# One concentration for two defects: the balance assumption behind the second-order recovery peak

**Lecturer.** Take a sample heated linearly, $T=bt$ with constant $b$, and let a defect concentration $n$ decay from $n_0$ as

$$\frac{dn}{dt}=-K_p\,n^p,\qquad K_p=A_p\,e^{-E/k_BT},\qquad p\ge 1,$$

with constant $E$ and $A_p$. For first order, $A_1=\nu$ is a frequency. For second order, $A_2=K_0$ is a volume per time. The recovery peak is the maximum of $-dn/dT$, at $T_p$. The result is

$$\frac{bE}{k_BT_p^2}=A_p\,n_0^{\,p-1}\,e^{-E/k_BT_p}.$$

It is exact for $p=1$ and holds to leading order in $\theta=k_BT_p/E$ for $p>1$. Since $T^2e^{-E/k_BT}$ rises with $T$, the peak moves down with rising $n_0$ for every $p>1$, and it stays put for $p=1$.

**Student.** Before you question an assumption, show me the derivation. Why does the factor $p$ from differentiating $n^p$ not survive?

**Lecturer.** Because the concentration at the peak has already fallen. Setting the logarithmic derivative of $K_pn^p$ to zero gives

$$\frac{E}{k_BT^2}=\frac{p\,K_p\,n^{p-1}}{b}.$$

For $p=1$ that is the result. For $p>1$ we need $n$ at the peak. Define

$$u(T)=\frac1b\int_0^T K_p\,dT',\qquad P(T)=\frac{K_p\,k_BT^2}{bE}.$$

The rate equation integrates to $n^{1-p}=n_0^{1-p}+(p-1)u$. Differentiation gives $dP/dT=(K_p/b)(1+2k_BT/E)$, so integrating from zero yields

$$\frac{P}{1+2k_BT/E}\le u\le P.$$

To leading order, $u=P$. The peak condition reads $pP=n^{1-p}$, hence

$$pP=n_0^{1-p}+(p-1)P\quad\Rightarrow\quad P\,n_0^{\,p-1}=1.$$

The factor $p$ cancels against the depletion. For $p=2$ the peak sits where $n=n_0/2$.

**Student.** And it is a maximum?

**Lecturer.** Yes. With $u=P$, the logarithmic slope of the rate is $(E/k_BT^2)(1-pPn^{p-1})$. The product $Pn^{p-1}=P/[n_0^{1-p}+(p-1)P]$ grows with $P$, so the slope changes from positive to negative.

## Where the assumption enters

**Student.** Now apply it to interstitials and vacancies in implanted germanium. Two species react, yet your equation has one concentration.

**Lecturer.** That is the assumption to examine. For uniformly distributed interstitials and vacancies that disappear through mutual recombination alone, the rate is $K\,n_I\,n_V$, with $K=K_0e^{-E/k_BT}$. It becomes $Kn^2$ when $n_I=n_V=n$. The equality enters there, before any peak is sought.

**Student.** Recombination removes one of each. Doesn't that protect the equality?

**Lecturer.** It protects the difference, whatever its value. From $dn_I/dt=dn_V/dt$ it follows that

$$\delta=n_I-n_V$$

is constant. If $\delta$ starts at zero, it remains zero. If the implant leaves an excess of interstitials, that excess persists through the whole ramp. Let $n=n_V$ be the minority concentration and $\delta>0$. Then

$$\frac{dn}{dt}=-K\,n\,(n+\delta).$$

Both species have the same $-dn/dT$, so there is still one recovery peak.

## The first correction

**Student.** Then which concentration replaces $n_0$? The minority limits how many pairs can react, but the majority sets how quickly each minority defect finds a partner.

**Lecturer.** To first order in $\delta$ it is the mean of the two. Introduce $a=(n_I+n_V)/2=n+\delta/2$. Then $n(n+\delta)=a^2-\delta^2/4$, and since $\delta$ is constant,

$$\frac{da}{dt}=-K\left(a^2-\frac{\delta^2}{4}\right).$$

There is no term linear in $\delta$. To first order, $a$ obeys the balanced second-order law, with initial value $a_0=n_0+\delta/2$. The earlier result therefore carries over:

$$\frac{bE}{k_BT_p^2}=K_0\left(n_0+\frac{\delta}{2}\right)e^{-E/k_BT_p}.$$

**Student.** I object to dropping $\delta^2/4$. When the vacancies run out, $n\to0$ and $a\to\delta/2$. Then the term you dropped is as large as the one you kept.

**Lecturer.** In that tail it is. But the peak condition depends on the history up to the peak. In the balanced solution $a$ falls from $a_0$ to $a_0/2$ on that stretch, so

$$\frac{\delta^2/4}{a^2}\le\frac{\delta^2}{a_0^2}.$$

The dropped term changes the peak condition at second order in $\delta/n_0$.

**Student.** I would rather see the full solution reproduce that factor of one half.

**Lecturer.** The equation can be solved in terms of $u$:

$$a=\frac{\delta}{2}\coth\left[\frac{\delta u+\ln(1+\delta/n_0)}{2}\right].$$

At $u=0$ this gives $a=n_0+\delta/2$, as required. The rate is $K(a^2-\delta^2/4)$, and the zero of its logarithmic derivative is at $2aP=1$. Put $u=P$, $s=\delta/n_0$ and $x=n_0P$. The peak condition becomes

$$s\,x\coth\left[\frac{s\,x+\ln(1+s)}{2}\right]=1.$$

For small $s$, the argument is $z=\tfrac{s}{2}(x+1-\tfrac{s}{2})+O(s^3)$, and $\coth z=1/z+O(z)$. Thus

$$\frac{2x}{x+1-s/2}=1+O(s^2)\quad\Rightarrow\quad x=1-\frac{s}{2}+O(s^2).$$

The definition of $x$ means that $K_0n_0$ is replaced by $K_0n_0/x$. To first order this is $K_0n_0(1+s/2)=K_0(n_0+\delta/2)$, the same mean.

**Student.** So the peak moves down. By how much in kelvin?

**Lecturer.** Take the logarithm of the peak condition and vary the concentration:

$$-\frac{2\,dT_p}{T_p}=d\ln a_0+\frac{E}{k_BT_p^2}\,dT_p.$$

With $d\ln a_0=\delta/(2n_0)$ to first order,

$$\Delta T_p=-\frac{k_BT_p^2}{E}\,\frac{1}{1+2k_BT_p/E}\,\frac{\delta}{2n_0}.$$

## Size at three implant doses

**Student.** Put in numbers for germanium.

**Lecturer.** I will use a model of an implanted germanium layer. The kinetic parameters are assumed, so the temperatures belong to the model. The assumed values are $E=$ 0.6 eV and $K_0=$ 10⁻⁹ cm³/s. The damage fills an assumed depth of 200 nm uniformly. Each ion leaves an assumed 20 interstitial–vacancy pairs and, also by assumption, 1 extra interstitial. The heating rate is 0.1 K/s.

Both concentrations are then proportional to dose, and $\delta/n_0=$ 0.050 at every dose. The peak condition and the first correction give:

| Dose (cm⁻²) | $n_0$ (cm⁻³) | $\delta$ (cm⁻³) | Balanced $T_p$ (K) | Downward shift (K) |
|---|---|---|---|---|
| 10¹¹ | 1.0 × 10¹⁷ | 5.0 × 10¹⁵ | 299.1 | 0.30 |
| 10¹² | 1.0 × 10¹⁸ | 5.0 × 10¹⁶ | 274.1 | 0.25 |
| 10¹³ | 1.0 × 10¹⁹ | 5.0 × 10¹⁷ | 252.8 | 0.21 |

The balanced peak falls by 25.1 K between the first two doses. The correction at the middle dose is less than one fiftieth of that spacing.

**Student.** But you replaced $u$ by $P$, which discards a term in $k_BT_p/E$. Could that error be larger than the correction you are reporting?

**Lecturer.** For the absolute peak temperature, it is larger here. Write $u=\varphi P$. The equation for $dP/dT$ gives $\varphi=1-2\theta+O(\theta^2)$. In the balanced case, $2nP=1$ and $1/n=1/n_0+\varphi P$ combine to

$$n_0P=\frac{1}{2-\varphi}=1-2\theta+O(\theta^2).$$

Because $d\ln P=(1/\theta+2)\,dT/T$, the peak moves by $-2\theta^2T_p$ to leading order. At the middle dose this estimate is a downward move of 0.85 K. Locating the maximum with the complete integral for $u$ gives 0.68 K.

**Student.** Then your smaller correction is buried.

**Lecturer.** It is a difference between two peaks, and the discarded term is common to both. With an excess, $a$ obeys the balanced law to first order in $\delta$, so

$$\left(n_0+\frac{\delta}{2}\right)P=\frac{1}{2-\varphi}.$$

The same function of temperature stands on the right as before. The ratio of the two initial concentrations still supplies the shift.

We can test this without either expansion. Solve the balanced and unbalanced rate equations with the complete integral for $u$, find both maxima and subtract. At the middle dose the unbalanced peak lies 0.256 K below the balanced one. The first correction gives 0.250 K.

## What happens to the reaction order

**Student.** If I extract a reaction order from the movement of the peak with dose, will this excess spoil it?

**Lecturer.** Define an effective prefactor $\nu_{\rm eff}$ by writing the peak condition as $bE/(k_BT_p^2)=\nu_{\rm eff}\,e^{-E/k_BT_p}$. The apparent order is

$$p_{\rm app}=1+\frac{d\ln\nu_{\rm eff}}{d\ln n_0}.$$

This definition returns $p$ for the simple law, where $\nu_{\rm eff}=A_pn_0^{p-1}$. With an excess, $\nu_{\rm eff}=K_0n_0/x(s)$ to leading order in $\theta$.

In the table, $s$ is the same at every dose. Then $x(s)$ is a constant, $\nu_{\rm eff}$ is proportional to $n_0$, and $p_{\rm app}=2$. The excess changes the value of $K_0$ you would infer by the factor $1/x$, and leaves the order at two.

**Student.** That relies on the excess growing with dose. Suppose every sample carries the same excess from a common earlier step.

**Lecturer.** Then the order does change. Hold $\delta$ fixed while $n_0$ varies. From $\nu_{\rm eff}=K_0(n_0+\delta/2)$,

$$p_{\rm app}=1+\frac{n_0}{n_0+\delta/2}=2-\frac{\delta}{2n_0}+O\!\left(\frac{\delta^2}{n_0^2}\right).$$

Replace the proportional excess in the model by an assumed fixed excess of 2 × 10¹⁶ cm⁻³. The first-order formulas give:

| Dose (cm⁻²) | $\delta/(2n_0)$ | Apparent order | Downward shift (K) |
|---|---|---|---|
| 10¹¹ | 0.10 | 1.900 | 1.183 |
| 10¹² | 0.010 | 1.990 | 0.100 |
| 10¹³ | 0.0010 | 1.999 | 0.009 |

The lowest dose has the highest balanced peak and also the largest downward shift. The separation between the highest and lowest peaks therefore shrinks, by 1.17 K out of 46.4 K.

**Student.** And if I keep lowering the dose, does the apparent order continue to fall below one?

**Lecturer.** No. The linear formula for the order requires $\delta\ll n_0$. In the opposite limit, $n_0\ll\delta$, the majority concentration stays close to $\delta$, and the rate equation becomes

$$\frac{dn}{dt}=-K\delta\,n.$$

This is first-order decay with $\nu=K_0\delta$. The peak obeys

$$\frac{bE}{k_BT_p^2}=K_0\,\delta\,e^{-E/k_BT_p},$$

which no longer contains $n_0$. The apparent order tends to one, although each event still joins one interstitial to one vacancy.

The plot below shows the peak temperature to leading order in $\theta$ against $n_0$, with the excess fixed at $\delta=$ 2 × 10¹⁶ cm⁻³, the heating rate at 0.1 K/s, and the model's $E$ and $K_0$ unchanged. At large $n_0$ the three curves merge; as $n_0$ falls below $\delta$, the balanced peak keeps rising while the full solution levels off at the first-order limit. The mean-concentration formula also levels off, but at too high a temperature, because it is being used outside its range $\delta\ll n_0$.

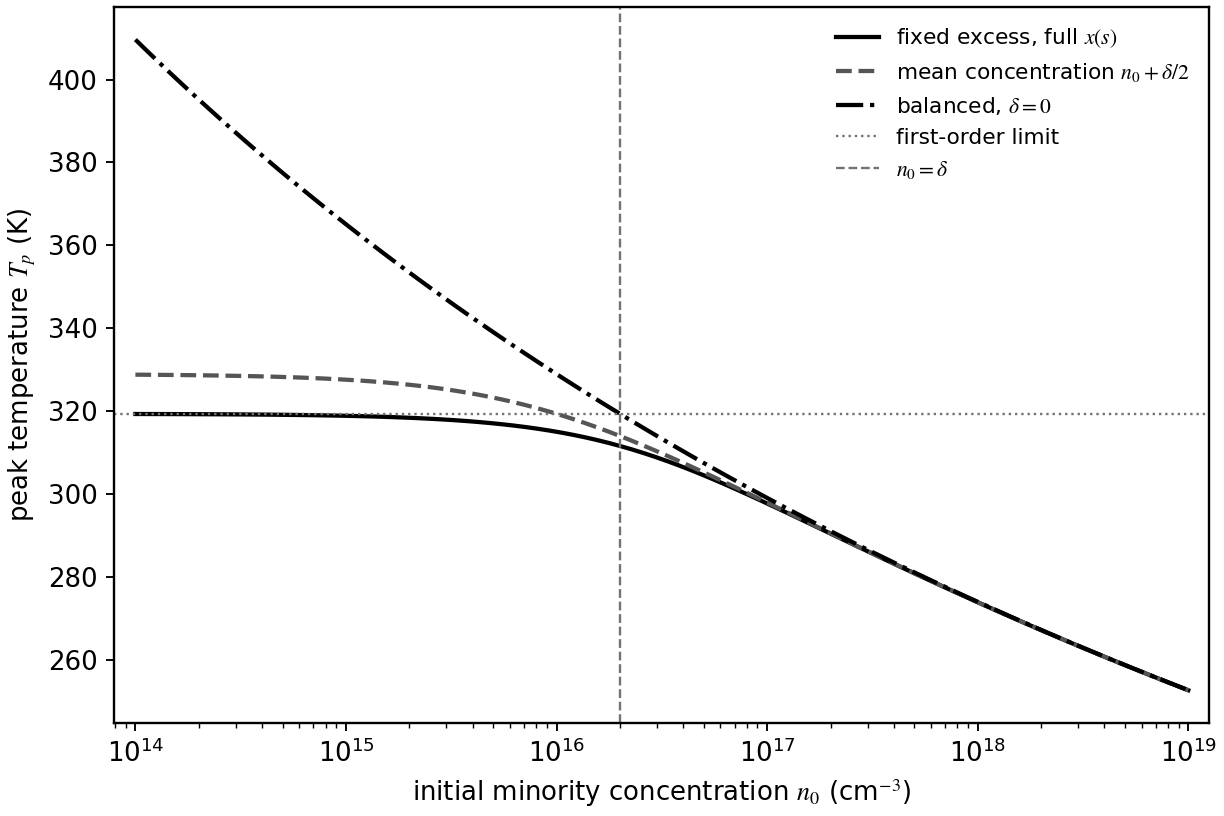

**Student.** So a peak that does not move with dose would not rule out pair recombination.

**Lecturer.** Correct, within this model: a fixed excess much larger than $n_0$ produces precisely that behaviour. For a small excess, use the mean initial concentration in the second-order peak condition. Whether the apparent order changes then depends on how the excess scales with dose: a proportional excess leaves it at two, and a fixed excess lowers it by $\delta/(2n_0)$ to first order.